MINIMUM THICKNESS OF A CONDUCTING POLARISATION-DOPED SLAB

Result

A slab of thickness L carries a total positive polarisation charge σ per unit area, spread uniformly through its depth. A Schottky gate on one face bends the conduction-band edge by a potential φ > 0. In the depletion model the mobile electron density per unit area is

n_s = σ/q − √[2εφσ/(q²L)]  for L > L_min,
L_min = 2εφ/σ.

For L ≤ L_min the slab has no neutral channel. An equivalent form is

n_s = (σ/q)[1 − √(L_min/L)].

The polarisation charge σ/q is therefore an upper bound that n_s approaches as L → ∞ at fixed σ and φ. It is not the mobile density at finite L.

Conventions and premises

The depth z runs from the gate at z = 0 to the lower face at z = L. The elementary charge q is positive, and ε is the absolute permittivity. The polarisation component P along z falls linearly with depth, so the bound charge density −dP/dz is uniform and equals σ/L, with σ = P(0) − P(L).

The model rests on four premises.

1. Permittivity and electron affinity are uniform in the slab.
2. The slab holds no charge other than the polarisation charge and the mobile electrons.
3. Depletion starts at the gate and ends abruptly at depth W. Electrons are absent above W and neutralise the fixed charge below it.
4. Where a neutral channel exists, it and the lower face are free of electric field.

The band bending is measured by u(z) = [E_c(z) − E_c(L)]/q, so that u(0) = φ. With barrier height φ_B, gate voltage V_G relative to the channel, and V_n = (E_c − E_F)/q in the neutral channel,

φ = φ_B − V_n − V_G.

Setting

The transistor has a barrier φ_B = 1.2 V at zero gate voltage. The Fermi level in the neutral channel is assumed to lie at the conduction-band edge, so V_n = 0 and φ = φ_B. The model slab has an assumed relative permittivity of 10 and an assumed polarisation charge σ/q = 10¹³ cm⁻². Its thickness is 30 nm. The numbers below belong to this model.

Wrong attempt (the answer it reaches is false)

Step 1. The fixed positive charge density is σ/L.

Step 2. Electrons neutralise this charge at every depth, so n(z) = σ/(qL) for 0 < z < L.

Step 3. Integration over the slab gives

n_s = ∫₀ᴸ σ/(qL) dz = σ/q.

Step 4. The thickness has cancelled. The attempt concludes that a slab of any thickness conducts, and that the transistor holds 10¹³ mobile electrons per cm².

This conclusion is wrong: it equates the mobile sheet density with the total polarisation charge.

The symptom

Step 2 makes the net charge density zero throughout the slab. The field is also zero at the lower face. By Gauss's law it is then zero at every depth inside the slab, so the band edge is flat and u(0) = 0. The setting demands u(0) = 1.2 V. The attempt has left no charge to support the band bending that the gate imposes.

The thin-slab limit shows the same conflict. Even with every electron removed, the fixed charge supports a bending of σL/(2ε) when the lower face is field-free, as proved below. This tends to zero as L → 0 at fixed σ, while the imposed φ stays finite. A formula for n_s that does not contain L cannot register this.

The faulty line

The fault is in Step 2, in the range 0 < z < L. Under the stated premises the electron density is

n(z) = 0 for 0 < z < W,
n(z) = σ/(qL) for W < z < L.

The integral in Step 3 must start at W, and W must be found from the band bending.

Mended derivation

Step 1: Poisson's equation. The band edge follows E_c = −qψ + constant, where ψ is the electrostatic potential. Since ψ″ = −(net charge density)/ε, the depleted layer obeys

u″ = σ/(εL) for 0 < z < W.

Step 2: boundary conditions. The neutral channel is field-free and serves as the zero of u, so u(W) = 0 and u′(W) = 0. Two integrations give

u(z) = σ(W − z)²/(2εL).

Step 3: depletion width. Setting u(0) = φ gives

φ = σW²/(2εL),
W = √(2εφL/σ).

Step 4: mobile charge. Integration over the neutral part gives

n_s = ∫_W^L σ/(qL) dz = (σ/q)(1 − W/L).

Inserting W yields

n_s = σ/q − √[2εφσ/(q²L)].

Step 5: minimum thickness. A neutral part of nonzero thickness requires W < L. Both sides are positive, so squaring preserves the inequality:

2εφL/σ < L², hence L > 2εφ/σ = L_min.

Also W/L = √(L_min/L), which gives the equivalent form stated at the start.

Charge balance. The field vanishes in the metal and at the lower face, so the total charge between them is zero. The slab's net charge is σ − qn_s = σW/L. The gate plane, counting metal charge and bound surface charge together, therefore carries −σW/L. This is the part of the balance that the wrong attempt assigned to mobile electrons.

The threshold without an abrupt depletion edge

The lower bound on thickness survives when premise 3 is dropped. Let n(z) ≥ 0 be any electron density in the slab, with u(L) = 0, u′(L) = 0 and u(0) = φ. Integration by parts gives

∫₀ᴸ z u″ dz = L u′(L) − u(L) + u(0) = φ.

Poisson's equation now reads u″ = [σ/L − qn(z)]/ε. Hence

φ = σL/(2ε) − (q/ε)∫₀ᴸ z n(z) dz ≤ σL/(2ε).

It follows that L ≥ 2εφ/σ. The inequality is strict when electrons occupy a layer of nonzero thickness, because their integral is then positive. Setting n = 0 gives the largest bending σL/(2ε) used in the symptom above.

Size of the error in the transistor

The minimum thickness is L_min = 13.3 nm. The slab of 30 nm exceeds it and has a neutral channel. Its charge divides as follows.

Depletion width: W = 19.9 nm
Neutral thickness: L − W = 10.1 nm
Correct mobile density: n_s = 3.35 × 10¹² cm⁻²
Wrong mobile density: σ/q = 10¹³ cm⁻²
Excess in the wrong answer: 6.65 × 10¹² cm⁻²

The wrong answer is too large by a factor of 2.98. For a given uniform mobility μ the sheet conductance is qμn_s, so it is overstated by the same factor.

The error depends on thickness at fixed σ and φ. Two further slabs show this.

At L = 10 nm, complete depletion supports 0.905 V, which is less than the imposed 1.2 V. There is no neutral channel, and n_s = 0 in the depletion model. The whole of the wrong answer is error.

At L = 120 nm, the depletion width is 39.9 nm and n_s = 6.68 × 10¹² cm⁻². The wrong answer is too large by a factor of 1.50.

The mobile density rises from zero at the left edge of the plot, where L = L_min = 13.3 nm, steeply at first and then ever more slowly, and it stays below the wrong answer σ/q throughout. The plot shows n_s against the slab thickness L for slabs thicker than L_min, with φ = 1.2 V, a relative permittivity of 10 and σ/q = 10¹³ cm⁻² held fixed. The gap between the curve and the horizontal line is the excess in the wrong answer, which shrinks as the slab thickens.

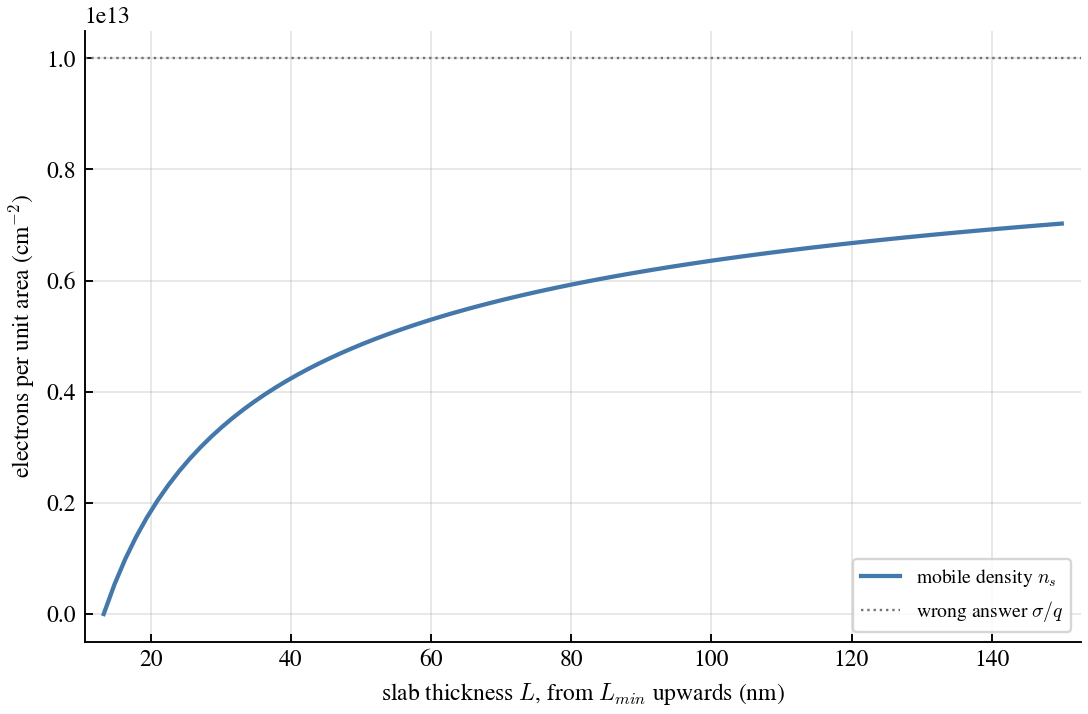

Consequences for design

Thickness for a chosen yield. Let f be the fraction of the polarisation charge that appears as mobile electrons, with 0 < f < 1. From f = 1 − √(L_min/L),

L = L_min/(1 − f)².

Half the charge is mobile at L = 4L_min, which is 53.1 nm in this setting.

What is held fixed. The formula L_min = 2εφ/σ compares slabs with the same total charge σ. If material is removed from a uniform slab, the volume density ρ = σ/L stays fixed instead and σ falls with L. Replacing σ by ρL in the condition L > 2εφ/σ gives

L > √(2εφ/ρ).

For the density of the 30 nm slab and the same φ, this limit is 19.9 nm. It equals that slab's depletion width, because W = √(2εφ/ρ) does not depend on L at fixed ρ. Using the fixed-σ value of 13.3 nm for the thinned slab would place the limit too low.

Gate control. At fixed φ_B and V_n, a rise in V_G lowers φ by the same amount. Differentiating n_s gives

q ∂n_s/∂V_G = ε/W,

which is the capacitance per unit area of a layer of thickness W. The channel vanishes when φ reaches σL/(2ε), at

V_off = φ_B − V_n − σL/(2ε).

For the 30 nm slab, V_off = −1.51 V. The wrong expression n_s = σ/q contains no gate voltage, so it predicts neither this capacitance nor a pinch-off.